Dear colleague,

At a given pinning voltage, a vertical photodiode between two pinned trenches stores four times as many electrons as a calculation with one pinned sidewall predicts. I shall first fix the model and go through that one-wall calculation, which is wrong. I then show you how to recognise the error, which line contains it, and what it does to the design of your near-infrared pixel with its $6\,\mu\mathrm{m}$ deep trenches.

\subsection*{The model and its conventions}

The storage region is an n-type slab that occupies $0<x<w$. It has depth $H$, measured down the trenches, and length $L$, measured along them. Each of the faces $x=0$ and $x=w$ has area $HL$ and borders a p$^+$ layer that lines a trench. Both layers are connected to the same grounded reservoir of holes, and this is what I mean by a pinned face. The elementary charge $q$ is positive, $\varepsilon$ is the permittivity of the slab, and the electrostatic potential $\psi$ is zero in the two p$^+$ layers. The results hold under four premises.

\begin{enumerate}
\item The donors are fully ionised and have a uniform density $N_D$. The junctions are abrupt and one-sided: the whole potential drop of each lies in the slab, and $w$ is the distance between the two junction planes.
\item The potential depends on $x$ alone. No electric flux passes through the top, the bottom or the ends of the slab, so each charge is a charge per unit area multiplied by $HL$.
\item The depletion approximation applies. A point of the slab is either depleted, with charge density $qN_D$, or neutral, with electron density $N_D$ and no field. I call the neutral part the core. Its electrons are the stored charge.
\item The electrons of the core share one quasi-Fermi level. With $V$ the reverse bias between the core and the walls, the core lies at $\psi=V+V_{\mathrm{bi}}$. The built-in potential $V_{\mathrm{bi}}>0$ is a fixed parameter, except where I state that it follows the doping.
\end{enumerate}

Let $N_e(V)$ be the number of electrons in the core. The well is empty when the core has shrunk to zero width, and the bias at which this happens is the pinning voltage $V_{\mathrm{pin}}$, which I take to be positive. I call the well full at $V=0$, where the junctions are in equilibrium, so the full-well capacity is $N=N_e(0)$. Charge added under forward bias is not counted in this convention. Two abbreviations will recur:
\begin{equation}
U=V_{\mathrm{pin}}+V_{\mathrm{bi}},\qquad r=\sqrt{\frac{V_{\mathrm{bi}}}{U}},\qquad 0<r<1 .
\label{eq:abbr}
\end{equation}
The design problem is to choose $N_D$ so that a slab of given dimensions empties at a prescribed $V_{\mathrm{pin}}$, and then to find $N$.

For the numbers I take your depth, $H=6\,\mu\mathrm{m}$, and assume a model pixel with width $w=0.5\,\mu\mathrm{m}$, length $L=2\,\mu\mathrm{m}$, relative permittivity $12$, built-in potential $V_{\mathrm{bi}}=0.9\,\mathrm{V}$ and pinning voltage $V_{\mathrm{pin}}=1.5\,\mathrm{V}$. These assumed values give $U=2.40\,\mathrm{V}$ and $r=0.612$. All numerical results below belong to this model pixel.

Both calculations use the solution for a single junction. Let the depletion layer of the wall at $x=0$ extend to $x=x_d$. Poisson's equation there is $\psi''=-qN_D/\varepsilon$, with $\psi(0)=0$ at the wall and $\psi'(x_d)=0$ at the edge of the core. Two integrations give
\begin{equation}
\psi(x)=\frac{qN_D}{\varepsilon}\left(x_d\,x-\frac{x^2}{2}\right),\qquad 0\le x\le x_d .
\label{eq:layer}
\end{equation}
Setting $\psi(x_d)$ equal to the potential of the core fixes the thickness of the layer:
\begin{equation}
V+V_{\mathrm{bi}}=\frac{qN_D\,x_d^2}{2\varepsilon},\qquad
x_d(V)=\sqrt{\frac{2\varepsilon\,(V+V_{\mathrm{bi}})}{qN_D}} .
\label{eq:xd}
\end{equation}

\subsection*{The wrong attempt: one pinned sidewall}

The argument in this section is wrong, and its equations carry the letter W. A subscript 1 marks the quantities that come from it.

The attempt pictures a junction at $x=0$ whose depletion layer advances into the slab as the bias rises. It takes the core to be whatever this layer has not yet reached, so that the core has the width
\begin{equation}
s_1(V)=w-x_d(V).
\tag{W1}\label{eq:W1}
\end{equation}
The well is then empty when $x_d=w$. Putting this thickness into Eq.~\eqref{eq:xd} at $V=V_{\mathrm{pin}}$ gives the doping:
\begin{equation}
U=\frac{qN_{D1}w^2}{2\varepsilon},\qquad N_{D1}=\frac{2\varepsilon U}{qw^2}.
\tag{W2}\label{eq:W2}
\end{equation}
With this doping the layer has the thickness $x_d(0)=wr$ in the full well, and the core has the width $w(1-r)$. Multiplying that width by the area $HL$ and by the electron density $N_{D1}$ gives
\begin{equation}
N_1=\frac{2\varepsilon HL}{qw}\left[U-\sqrt{V_{\mathrm{bi}}U}\right].
\tag{W3}\label{eq:W3}
\end{equation}
For the model pixel the attempt prescribes $N_{D1}=1.27 \times 10^{16}\,\mathrm{cm^{-3}}$ and arrives at the wrong capacity of $2.96 \times 10^{4}$ electrons.

Equation~\eqref{eq:W3} is dimensionless, it is positive, and it vanishes as $V_{\mathrm{pin}}\to0$. It is also proportional to $HL/w$, as the mended result will be. A check of dimensions, of this limit or of the ratio between two geometries therefore lets it pass.

\subsection*{The symptom}

The wrong capacity is smaller than the least charge that your two walls can hold. To see this, move the edge of one depletion layer inward by $\delta x_d$. The core loses electrons whose charge has the magnitude $qN_DHL\,\delta x_d$, and by Eq.~\eqref{eq:xd} the bias rises by $qN_Dx_d\,\delta x_d/\varepsilon$. The ratio of the two is the differential capacitance of that layer, $\varepsilon HL/x_d$, in which the doping no longer appears explicitly.

Your slab has two such layers. They lie between the same core and the same ground, so they have equal thickness and their capacitances add. As long as a core exists they do not overlap, which means $x_d\le w/2$. The capacitance of the well consequently obeys
\begin{equation}
C(V)=-q\,\frac{dN_e}{dV}=\frac{2\varepsilon HL}{x_d(V)}\ \ge\ \frac{4\varepsilon HL}{w}.
\label{eq:C}
\end{equation}
The stored charge $qN$ is the integral of $C$ from the full state to the empty one. Integrating the inequality from $V=0$ to $V=V_{\mathrm{pin}}$ gives a floor under the capacity:
\begin{equation}
N\ \ge\ N_{\min}=\frac{4\varepsilon HL\,V_{\mathrm{pin}}}{qw}.
\label{eq:floor}
\end{equation}
You can evaluate this floor without knowing either the doping or the built-in potential. For the model pixel it is $9.55 \times 10^{4}$ electrons, and the attempt has produced $2.96 \times 10^{4}$.

The conflict does not depend on the values I assumed. Since $V_{\mathrm{pin}}=U(1-r^2)$, the bracket in Eq.~\eqref{eq:W3} can be written as
\begin{equation}
B\equiv U-\sqrt{V_{\mathrm{bi}}U}=U(1-r)=\frac{V_{\mathrm{pin}}}{1+r},
\label{eq:B}
\end{equation}
and therefore
\begin{equation}
\frac{N_1}{N_{\min}}=\frac{1}{2(1+r)}<\frac12 .
\label{eq:violation}
\end{equation}
The one-wall answer falls below half of the floor for every positive pinning voltage. In the model pixel the ratio is $0.310$.

The potential of the empty well shows where the trouble lies. With $x_d=w$ and the doping of Eq.~\eqref{eq:W2}, Eq.~\eqref{eq:layer} becomes
\begin{equation}
\psi_1(x)=U\left(\frac{2x}{w}-\frac{x^2}{w^2}\right),\qquad \psi_1(0)=0,\qquad \psi_1(w)=U .
\tag{W4}\label{eq:W4}
\end{equation}
This puts the second trench wall $2.40\,\mathrm{V}$ above the first, although both are connected to the same ground. It also places the potential maximum, where the last electron sits, on that wall. The structure is unchanged by the reflection $x\to w-x$, and the profile in Eq.~\eqref{eq:W4} lacks this symmetry.

\subsection*{The faulty line}

The faulty line is Eq.~\eqref{eq:W1}. It subtracts one depletion layer from the width of the slab, whereas each pinned face has a depletion layer of its own. The single-junction solution in Eqs.~\eqref{eq:layer} and \eqref{eq:xd} is sound, and the algebra after Eq.~\eqref{eq:W1} is correct, so the later equations inherit this one mistake.

In terms of boundary conditions, the attempt has replaced the condition $\psi(w)=0$ of a pinned face by the condition $\psi'(w)=0$ of a face through which no flux passes. It has thus solved the problem of a slab with one pinned face and one field-free face. The slip then enters the capacity in two places: in the condition that decides when the well is empty, and in the count of the electrons when it is full.

\subsection*{The mended derivation}

Equation~\eqref{eq:layer} describes the layer at the first wall, and its mirror image under $x\to w-x$ describes the layer at the second. Between them lies the core, at the constant potential $V+V_{\mathrm{bi}}$. The potential and the field are continuous at both edges of the core, and $\psi$ vanishes at both walls. The width of the core is
\begin{equation}
s(V)=w-2x_d(V).
\label{eq:s}
\end{equation}
The well is empty when the two layers meet in the middle, at $x_d=w/2$. Equation~\eqref{eq:xd} at $V=V_{\mathrm{pin}}$ now gives
\begin{equation}
U=\frac{qN_Dw^2}{8\varepsilon},\qquad N_D=\frac{8\varepsilon U}{qw^2}.
\label{eq:ND}
\end{equation}
The potential of the empty well is the symmetric parabola
\begin{equation}
\psi(x)=\frac{4U\,x\,(w-x)}{w^2},
\label{eq:parabola}
\end{equation}
which is zero on both walls and reaches its maximum $U$ at $x=w/2$. The field at each wall has the magnitude $E_w=4U/w$. By Gauss's law the two walls together carry a negative charge of magnitude $2\varepsilon E_wHL=8\varepsilon UHL/w$, and by Eq.~\eqref{eq:ND} this equals the donor charge $qN_DwHL$. Each wall thus balances half of the donors.

Eliminating $N_D$ between Eqs.~\eqref{eq:xd} and \eqref{eq:ND} gives the thickness of either layer at any bias between the full and the empty state:
\begin{equation}
x_d(V)=\frac{w}{2}\sqrt{\frac{V+V_{\mathrm{bi}}}{U}} .
\label{eq:xd2}
\end{equation}
The number of stored electrons is $N_DHL\,s(V)$, that is,
\begin{equation}
N_e(V)=\frac{8\varepsilon HL}{qw}\left[U-\sqrt{U\,(V+V_{\mathrm{bi}})}\right],\qquad 0\le V\le V_{\mathrm{pin}} .
\label{eq:Ne}
\end{equation}
At $V=0$ this is the full-well capacity:
\begin{equation}
\boxed{\,N=\frac{8\varepsilon HL}{qw}\left[V_{\mathrm{pin}}+V_{\mathrm{bi}}-\sqrt{V_{\mathrm{bi}}\,(V_{\mathrm{pin}}+V_{\mathrm{bi}})}\right]\,}
\label{eq:N}
\end{equation}
The terms $V_{\mathrm{pin}}+V_{\mathrm{bi}}$ count all the donors in the slab. The square root removes those that lie in the two depletion layers at equilibrium, which are the fraction $r$ of the total.

The symptom has now gone. Differentiating Eq.~\eqref{eq:Ne} reproduces the capacitance $2\varepsilon HL/x_d$ of Eq.~\eqref{eq:C}, and Eq.~\eqref{eq:B} turns the result into
\begin{equation}
\frac{N}{N_{\min}}=\frac{2}{1+r},
\label{eq:ratio}
\end{equation}
which lies between 1 and 2. For the model pixel the ratio is $1.24$.

You can also recover Eq.~\eqref{eq:N} from the failed attempt. The field vanishes on the midplane by symmetry, so each half of your slab has one pinned face and one field-free face, and Eq.~\eqref{eq:W3} applies to it with the width $w/2$. Adding the two halves at the same pinning voltage gives
\begin{equation}
N(w)=2\,N_1(w/2)=4\,N_1(w).
\label{eq:four}
\end{equation}
One factor of 2 arises because there are two junctions. The other arises because each has half as far to deplete, which doubles its capacitance at every bias.

The two-wall capacity $N$ stays above the straight line of the floor $N_{\min}$ at every positive pinning voltage, while the one-wall result $N_1$, a quarter of $N$, never reaches half of that floor. The figure plots all three against $V_{\mathrm{pin}}$ for $H=6\,\mu\mathrm{m}$, $L=2\,\mu\mathrm{m}$, $w=0.5\,\mu\mathrm{m}$ and $V_{\mathrm{bi}}=0.9\,\mathrm{V}$, with each calculation choosing its own doping to reach the given pinning voltage. The vertical line marks the model pixel at $1.5\,\mathrm{V}$.

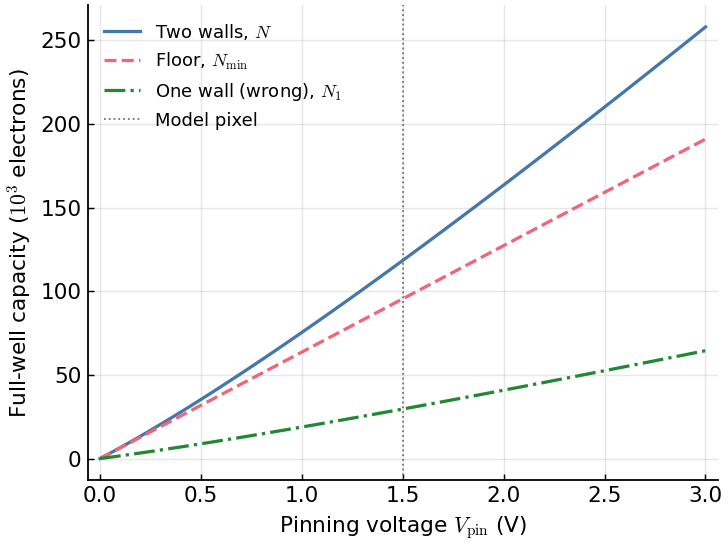

\subsection*{How the capacity scales}

At fixed $V_{\mathrm{pin}}$ and $V_{\mathrm{bi}}$ the bracket in Eq.~\eqref{eq:N} is a constant, so $N\propto HL/w$. The depth does not appear in Eq.~\eqref{eq:ND}. A deeper slab of the same width and doping therefore empties at the same voltage and stores proportionally more. The model pixel holds $1.97 \times 10^{4}$ electrons per micrometre of depth.

The inverse dependence on width requires you to change the doping along with the width. To keep the pinning voltage fixed, $N_D$ must vary as $1/w^2$. The core takes up the fixed fraction $1-r$ of the slab, so its volume varies as $w$, and the product of density and volume varies as $1/w$. The wall field of the empty well varies as $1/w$ too. The table shows the model pixel and two other assumed widths, with the depth, the length and both voltages unchanged.

\begin{center}
\begin{tabular}{cccc}
\hline
$w$ ($\mu$m) & $N_D$ ($\mathrm{cm^{-3}}$) & $E_w$ (V/$\mu$m) & $N$ (electrons)\\
\hline
$0.4$ & $7.96 \times 10^{16}$ & $24$ & $1.48 \times 10^{5}$\\
$0.5$ & $5.09 \times 10^{16}$ & $19.2$ & $1.18 \times 10^{5}$\\
$0.8$ & $1.99 \times 10^{16}$ & $12$ & $7.40 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

If you narrow the slab at fixed doping instead, $x_d(0)$ stays the same and the capacity $N_DHL\,[w-2x_d(0)]$ falls. The pinning voltage falls with it, by Eq.~\eqref{eq:ND}.

Because the doping changes along the table, let me also allow the built-in potential to follow it. For Boltzmann electrons in the core and unchanged p$^+$ layers, $dV_{\mathrm{bi}}=V_T\,d\ln N_D$, where $V_T=k_BT/q$ is the thermal voltage at temperature $T$. At fixed pinning voltage $dU=dV_{\mathrm{bi}}$, while Eq.~\eqref{eq:ND} gives $dU/U=d\ln N_D+2\,d\ln w$. For $U>V_T$ these relations and the definition of $B$ yield
\begin{equation}
\frac{dV_{\mathrm{bi}}}{d\ln w}=-\frac{2UV_T}{U-V_T},\qquad
\left.\frac{\partial\ln B}{\partial V_{\mathrm{bi}}}\right|_{V_{\mathrm{pin}}}=-\frac{1}{2U}\left(\frac1r-1\right).
\label{eq:drift}
\end{equation}
Since $N\propto B/w$, the local exponent of the width becomes
\begin{equation}
\frac{d\ln N}{d\ln w}=-1+\frac{V_T}{U-V_T}\left(\frac1r-1\right).
\label{eq:slope}
\end{equation}
For the model pixel at $T=300\,\mathrm{K}$ the exponent is $-0.993$, within one per cent of the value $-1$ found at fixed built-in potential.

\subsection*{The size of the error in your pixel}

Return to fixed $V_{\mathrm{bi}}$ and to the slab with $H=6\,\mu\mathrm{m}$ and $w=0.5\,\mu\mathrm{m}$. When both calculations are asked for the same pinning voltage of $1.5\,\mathrm{V}$, they give the following.

\begin{center}
\begin{tabular}{lcc}
\hline
 & One wall (wrong) & Two walls\\
\hline
Donor density ($\mathrm{cm^{-3}}$) & $1.27 \times 10^{16}$ & $5.09 \times 10^{16}$\\
Thickness of a layer, full well (nm) & $306$ & $153$\\
Width of the core, full well (nm) & $194$ & $194$\\
$C/q$ as the well empties (electrons/V) & $1.59 \times 10^{4}$ & $6.37 \times 10^{4}$\\
Capacity (electrons) & $2.96 \times 10^{4}$ & $1.18 \times 10^{5}$\\
\hline
\end{tabular}
\end{center}

The attempt misses $8.88 \times 10^{4}$ electrons, or $75$ per cent of the capacity. Both calculations give the core the same width, $w(1-r)$, so the whole factor of 4 is carried by the doping. For a Poisson-distributed signal of mean $N$, the ratio of signal to shot noise is $\sqrt N$. At full well this is $344$, and the attempt predicts half of it, $172$. The slope of stored charge against bias as the well empties separates the two calculations without any knowledge of the doping: its magnitude is $4\varepsilon HL/w$ for two walls and $\varepsilon HL/w$ for one.

The error changes sign if you start from a known doping. Give the one-wall formulas the correct density, $N_D=5.09 \times 10^{16}\,\mathrm{cm^{-3}}$. Equation~\eqref{eq:W2} then predicts a pinning voltage of $4U-V_{\mathrm{bi}}=8.70\,\mathrm{V}$ in place of $1.5\,\mathrm{V}$. Equation~\eqref{eq:W1} counts the second depletion layer as though it were filled with electrons, which gives the capacity
\begin{equation}
N_1'=N_DHL\,[w-x_d(0)]=N\,\frac{1-r/2}{1-r}.
\tag{W5}\label{eq:W5}
\end{equation}
This is $2.12 \times 10^{5}$ electrons, too large by a factor of $1.79$. The slip thus understates the capacity at a given pinning voltage and overstates it at a given doping.

Finally, suppose you made the two-wall slab with the doping $N_{D1}$ that the attempt prescribes. By Eq.~\eqref{eq:ND}, the centre of the fully depleted slab would lie at $U/4=0.600\,\mathrm{V}$. A core at $V\ge0$ needs a potential of at least $V_{\mathrm{bi}}$, so none forms when $U/4\le V_{\mathrm{bi}}$, that is, when $V_{\mathrm{pin}}\le3V_{\mathrm{bi}}$ for the intended pinning voltage. The model pixel meets this condition. It still does so if the built-in potential follows the doping and drops by $V_T\ln4$ to $0.864\,\mathrm{V}$. With the one-wall doping your slab would already be fully depleted at equilibrium and, in the depletion approximation, would store no electrons. With four times that doping it empties at the intended $1.5\,\mathrm{V}$ and stores $1.18 \times 10^{5}$ electrons.